**Result.** A source $V_s$ drives a ferroelectric capacitor of area $A$ through a resistor $R$. The capacitor voltage $V_F$ and polarisation $P$ obey

$$C_0\frac{dV_F}{dt}+A\frac{dP}{dt}=I,\qquad I=\frac{V_s-V_F}{R},\qquad C_0>0\ \text{constant}.$$

The voltage falls while the charge rises exactly when $A\,dP/dt>I>0$. This state is called transient negative capacitance below.

## Comment 1, beside "charge"

**Problem 1.** A film of thickness $d$ fills the space between two metal plates. It contains domains, so its polarisation varies from place to place. Which $P$ belongs in the balance, and what is $C_0$?

**Solution.** Let $z$ run from the driven plate at $z=0$ to the grounded plate at $z=d$. Take $V_F$ as the potential of the driven plate, and count polarisation as positive along $+z$. Inside the film let

$$D_z=\varepsilon_0\varepsilon_b E_z+P_z ,$$

with a uniform background permittivity $\varepsilon_b$. The premises are that the film holds no free charge, conducts no current, and lets no flux of $\mathbf D$ out through its sides.

Since $\nabla\cdot\mathbf D=0$ in the film, the flux of $D_z$ is the same through every plane parallel to the plates. At the driven plate Gauss's law makes this flux equal to the free charge $Q$. Integrate the flux over the thickness:

$$Q\,d=\varepsilon_0\varepsilon_b\int\! dA\int_0^d\! E_z\,dz+\int P_z\,dA\,dz .$$

The inner field integral equals $V_F$ at every lateral position, because each plate is an equipotential. Let $P$ denote the volume average of $P_z$. Division by $d$ gives

$$Q=C_0V_F+AP,\qquad C_0=\frac{\varepsilon_0\varepsilon_bA}{d}.$$

The domain pattern enters through its average alone. The derivation used no relation between $P_z$ and $E_z$, so no switching law has been assumed.

## Comment 2, beside "exactly when"

**Problem 2.** Prove the criterion in both directions, and find the sign-reversed case in which the charge falls.

**Solution.** Count $I$ as positive when it flows into the driven plate. With no conduction through the film, $dQ/dt=I$. The derivative of the charge formula then gives two rates:

$$\frac{dQ}{dt}=I,\qquad \frac{dV_F}{dt}=\frac{I-A\,dP/dt}{C_0}.$$

The charge rises if and only if $I>0$. Because $C_0>0$, the voltage falls if and only if $A\,dP/dt>I$. Both hold together if and only if

$$A\frac{dP}{dt}>I>0 .$$

Where $dV_F/dt\neq0$, the ratio of the two rates is the differential capacitance along the trajectory:

$$\frac{dQ}{dV_F}=\frac{C_0\,I}{I-A\,dP/dt}.$$

It is negative for $A\,dP/dt>I>0$, and also for $A\,dP/dt<I<0$. In the second case the voltage rises while the charge falls.

The criterion compares rates at one instant, so $V_s$ may vary in time. If $V_s$ is constant, then $dI/dt=-(1/R)\,dV_F/dt$. Under that added premise, transient negative capacitance means a positive current that is rising.

## Comment 3, beside "$C_0$"

**Problem 3.** Part of the linear dielectric response can be booked under $C_0$ or under $P$. Does the choice change the verdict?

**Solution.** Move a capacitance $\Delta C$ from the polarisation to the background:

$$C_0'=C_0+\Delta C,\qquad AP'=AP-\Delta C\,V_F .$$

The total charge $Q=C_0'V_F+AP'$ is unchanged, and so is $I$. Differentiate $AP'$, subtract $I$, and insert $dV_F/dt$ from Problem 2:

$$A\frac{dP'}{dt}-I=A\frac{dP}{dt}-I-\Delta C\,\frac{I-A\,dP/dt}{C_0}
=\frac{C_0'}{C_0}\left(A\frac{dP}{dt}-I\right).$$

For $C_0'>0$ both differences have the same sign. The excess of switching current over supplied current depends on the bookkeeping, but the verdict does not. The same $C_0$ must be used in the definition of $P$ and in the balance.

## Comment 4, beside "$(V_s-V_F)/R$"

**Problem 4.** Let a conduction current $I_L>0$ cross the film without building up free charge inside it. How does the criterion change?

**Solution.** The resistor current now feeds both the plate charge and the leak:

$$I=\frac{dQ}{dt}+I_L .$$

The formula $Q=C_0V_F+AP$ still holds, since the film remains free of net free charge. Replace $I$ by $I-I_L$ in the proof of Problem 2. The criterion becomes

$$A\frac{dP}{dt}>I-I_L>0 .$$

The uncorrected inequality can therefore give a false positive. If $I_L>I>0$ and $A\,dP/dt>I$, the voltage falls, but the plate charge falls too, so $dQ/dV_F>0$. It can also miss a true case, namely $I>A\,dP/dt>I-I_L>0$. From here on $I_L=0$.

## Comment 5, beside "transient negative capacitance"

**Problem 5.** The criterion holds for every switching law that fits the balance. Does every such law produce the effect? Test the laws in which the switching current depends on the voltage alone, $A\,dP/dt=j(V_F)$, with $j$ continuously differentiable and $j(0)=0$. The source steps to a constant $V_s>0$ at $t=0$, when $V_F=0$.

**Solution.** The balance becomes an autonomous first-order equation:

$$\frac{dV_F}{dt}=g(V_F),\qquad g(V)=\frac{1}{C_0}\left[\frac{V_s-V}{R}-j(V)\right].$$

At the start $g(0)=V_s/(RC_0)>0$, so the voltage rises. Suppose that $dV_F/dt$ vanished at a later time, when $V_F=V^*$. Then $g(V^*)=0$, and the constant function $V_F=V^*$ would solve the equation through the same point. Since $g$ is continuously differentiable, the solution through that point is unique. The voltage would have been constant from the start, which contradicts its initial rise.

Hence $dV_F/dt$ never vanishes, and by continuity it stays positive. No law of this class meets the criterion after the step.

The linear law $j=GV_F$ shows this explicitly:

$$V_F=\frac{V_s}{1+RG}\left[1-e^{-(1+RG)t/(RC_0)}\right],$$

which rises for all $t\ge0$. The criterion is independent of the law, whereas its fulfilment is not. After such a step, a fall of the voltage requires a switching current that depends on a further variable, such as the switched fraction or the elapsed time.

## Comment 6, beside "$A\,dP/dt$"

**Problem 6.** Take a model law with such a further variable. The film consists of many equal regions, all with polarisation $-P_r$ at $t=0$. Each region first nucleates and then reverses to $+P_r$. Both steps have the same rate $1/\tau$, assumed independent of voltage, and the polarisation changes in the second step. The source steps to a constant $V_s>0$ at $t=0$, with $V_F(0)=0$. When does the voltage fall?

**Solution.** Let $x=t/\tau$. Let $n_0$ be the fraction of regions not yet nucleated, and $n_1$ the fraction nucleated but not yet reversed. Then

$$\frac{dn_0}{dx}=-n_0,\qquad \frac{dn_1}{dx}=n_0-n_1,\qquad n_0(0)=1,\quad n_1(0)=0,$$

so $n_0=e^{-x}$ and $n_1=xe^{-x}$. With the total switching charge $Q_s=2P_rA$,

$$A\frac{dP}{dt}=\frac{Q_s}{\tau}\,x e^{-x},$$

and the reversed fraction is $f=1-(1+x)e^{-x}$.

Define $\rho=\tau/(RC_0)$, $b=\rho-1$ and $V_Q=Q_s/C_0$, and take $\rho>1$. The balance reads

$$\frac{dV_F}{dx}=\rho\,(V_s-V_F)-V_Q\,xe^{-x}.$$

Multiplication by $e^{\rho x}$ and integration from $0$ give

$$V_F=V_s\left(1-e^{-\rho x}\right)-V_Q\,J(x),$$

$$J(x)=e^{-\rho x}\int_0^x s\,e^{bs}\,ds=\frac{(bx-1)e^{-x}+e^{-\rho x}}{b^2}.$$

The integral form shows $J>0$ for $x>0$. Hence $V_F<V_s$ and $I>0$, so the charge rises at all times and the sign of $dV_F/dx$ decides the matter. Differentiate and collect terms with $y=bx$:

$$\frac{dV_F}{dx}=\frac{V_Q e^{-x}}{b^2}\,\bigl[h(y)-\rho\bigr],\qquad h(y)=y+\lambda\rho\,e^{-y},\qquad \lambda=1+\frac{b^2V_s}{V_Q}.$$

The function $h$ is convex. It starts at $h(0)=\lambda\rho>\rho$ and has its minimum $1+\ln(\lambda\rho)$ at $y=\ln(\lambda\rho)>0$. The voltage therefore falls during some interval if and only if

$$1+\ln(\lambda\rho)<\rho .$$

The interval lies between the two roots of $h(y)=\rho$. Setting $w=y-\rho$ turns this equation into $we^w=-\lambda\rho e^{-\rho}$. In terms of the two real branches of the Lambert function, the roots are

$$y_1=\rho+W_{-1}\!\left(-\lambda\rho e^{-\rho}\right),\qquad y_2=\rho+W_0\!\left(-\lambda\rho e^{-\rho}\right).$$

The voltage has a maximum at $t_1=\tau y_1/b$ and a minimum at $t_2=\tau y_2/b$. Between these times $A\,dP/dt>I>0$.

## Comment 7, beside the circuit with its resistor

**Problem 7.** Apply the criterion to a model Hf$_{0.5}$Zr$_{0.5}$O$_2$ capacitor in series with 5 kΩ. The plates are squares of side 50 µm, the film is 10 nm thick, and the source steps from zero to 3 V. The assumed film parameters are $\varepsilon_b=$ 30, $P_r=$ 20 µC/cm² and $\tau=$ 3 µs. The switching law and initial state are those of Problem 6. Find the interval of transient negative capacitance, the voltage drop and the charge gained.

**Solution.** The results below belong to this model and its assumed parameters. The circuit quantities are:

- background capacitance $C_0=$ 66.4 pF
- circuit time $RC_0=$ 0.332 µs
- switching charge $Q_s=$ 1000 pC
- voltage scale $V_Q=$ 15.1 V
- time ratio $\rho=$ 9.04
- parameter $\lambda=$ 13.9

The existence condition compares $1+\ln(\lambda\rho)=$ 5.83 with $\rho=$ 9.04. The first number is smaller, so the interval exists. The two roots are $y_1=$ 3.04 and $y_2=$ 9.02, which give

$t_1=$ 1.13 µs and $t_2=$ 3.37 µs.

The criterion can be checked at one time before, one inside and one after this interval:

| $t$ (µs) | $A\,dP/dt$ (µA) | $I$ (µA) | Voltage |
|---|---|---|---|
| 0.5 | 47.0 | 157 | rises |
| 2 | 114 | 106 | falls |
| 6 | 90.2 | 95.1 | rises |

In all three rows the current is positive, so the charge rises. In the middle row the switching current exceeds the supplied current. The background capacitance provides the difference by discharging, and this lowers $V_F$. The differential capacitance at that instant is

$dQ/dV_F=$ −859 pF.

Between $t_1$ and $t_2$ the voltage falls from 2.57 V to 2.39 V. The charge gained follows from the capacitor formula:

$$\Delta Q=C_0\,\Delta V_F+Q_s\,\Delta f .$$

The background term is −11.8 pC and the switching term is 253 pC. Their sum is $\Delta Q=$ 242 pC, which equals the time integral of the resistor current over the same interval.

The capacitor thus gains charge while its voltage drops by 0.177 V. The background capacitance stays positive throughout, and the assumed switching law contains no negative static capacitance. In this model the negative sign of $dQ/dV_F$ comes from the competition between two currents, as the criterion states.

Time $t$ after the source step runs from 0.5 µs to 6 µs in the figure, which shows both currents for $V_s=$ 3 V, $R=$ 5 kΩ and $\tau=$ 3 µs, with the film as specified above. The switching current lies above the supplied current only between the crossings at $t_1$ and $t_2$, and this is the interval in which the voltage falls.

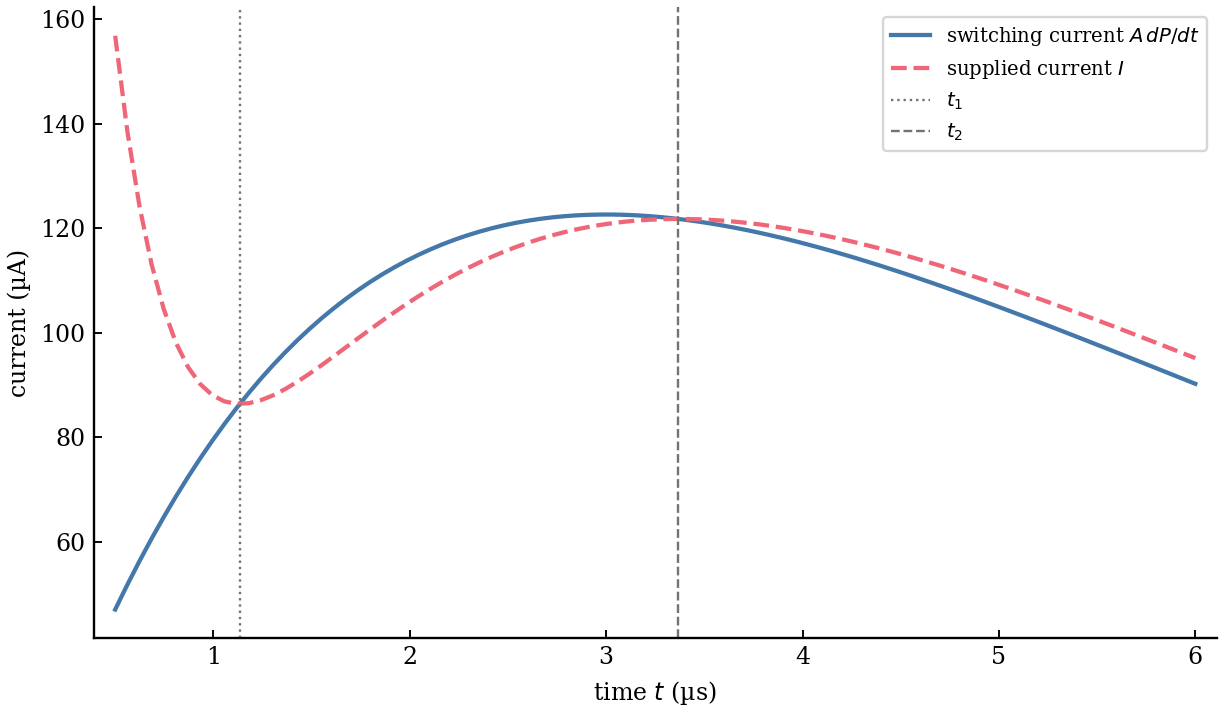

